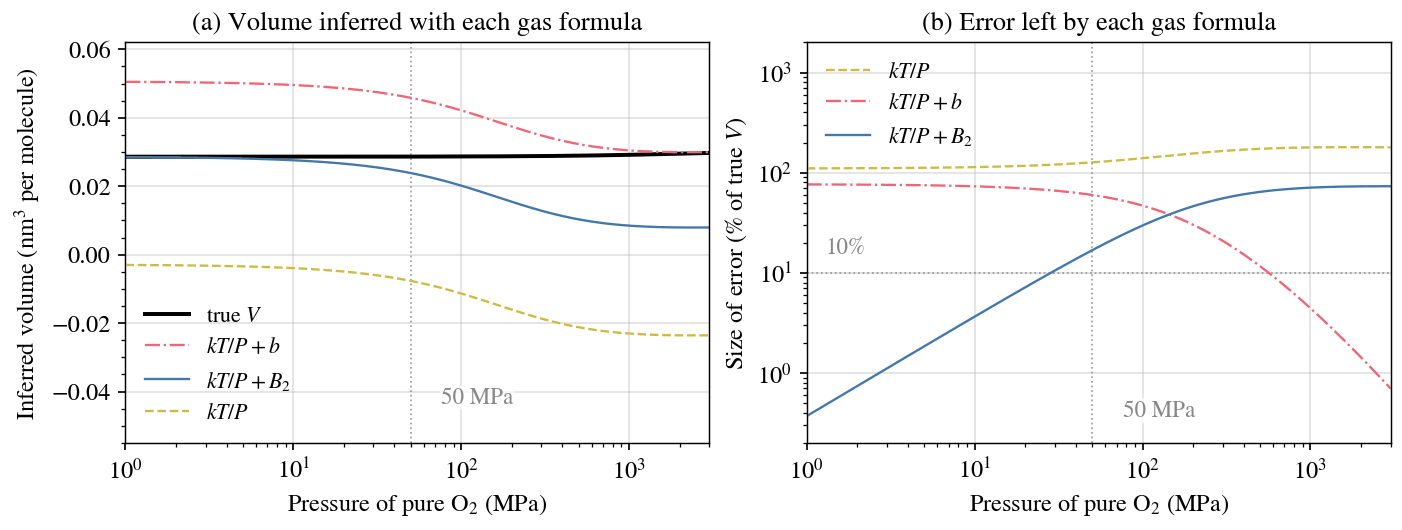

**Panel (a), black curve.** This is the target: the volume $V$ by which pressure slows the growth of a 500 nm oxide on silicon at 1273 K. It combines the volume of dissolved O₂ with the activation volumes of diffusion and reaction; these solid volumes are chosen model values, not measurements. The slope of ln(growth rate) against pressure, times $-kT$, gives $V - v_g$, where $v_g$ is the volume per gas molecule. To recover $V$, you must add $v_g$ back. The coloured curves show what happens when a short formula stands in for it.

**Panel (a), yellow curve.** Adding only the ideal-gas volume $kT/P$ leaves the answer on the wrong side of zero at every pressure drawn. It would say that pressure helps the solid-state process, which in this model it hinders. The two other formulas each add a constant: $b$, the volume that a van der Waals molecule excludes, or $B_2 = b - a/kT$, where $a$ measures attraction.

**Panel (a), the gap between salmon and blue.** Compare it at the left and right edges. It stays the same, because the two formulas always differ by $a/kT$. Choosing between them means deciding how much attraction to count: blue counts it as in a dilute gas, salmon leaves it out.

**Panel (b), blue line, lower left.** Here $B_2$ is the better choice. One decade in pressure raises the error by almost one decade, as expected when the first neglected term in the gas volume is proportional to $P$. Lower pressure therefore buys accuracy, but it costs signal: between 0.1 and 1 MPa, the solid changes the growth rate by only about 0.15%. The plotted error also assumes that $B_2$ itself is right. A Lennard-Jones model of oxygen gives a value 0.011 nm³ larger, a shift of more than a third of $V$.

**Panel (b), where salmon and blue cross.** Both formulas miss by just under 40%, in opposite directions. Find the same pressure in panel (a): black runs midway between the two curves. The height of the crossing therefore measures the attraction. With $V \approx 0.029$ nm³, each miss is about $0.38 \times 0.029 \approx 0.011$ nm³, so the full gap is $a/kT \approx 0.022$ nm³. At this one pressure, the average of two poor answers is exact.

**Panel (b), salmon line, lower right.** Here $b$ wins. In the van der Waals equation,

$$P + \frac{a}{v_g^2} = \frac{kT}{v_g - b},$$

attraction acts as an extra inward pressure. Since $v_g$ cannot fall below $b$, that extra pressure cannot exceed $a/b^2 = 0.3864/0.0535^2 \approx 135$ MPa. At the right edge this is less than 5% of the applied pressure, so leaving attraction out does little harm. The success belongs to a model whose molecules have a fixed excluded volume; it is no promise about real oxygen, or real oxide, at gigapascals.

**Panel (b), the dotted 10% line.** Follow it from left to right. It meets blue first and salmon later, at pressures about a factor of twenty apart. Between those points neither shortcut is good to 10%, and the vertical 50 MPa line falls inside this interval. There, use the full $v_g$ from an equation of state that is reliable at the furnace temperature. Below the interval $B_2$ is enough, and above it $b$ is, as long as the gas follows this model.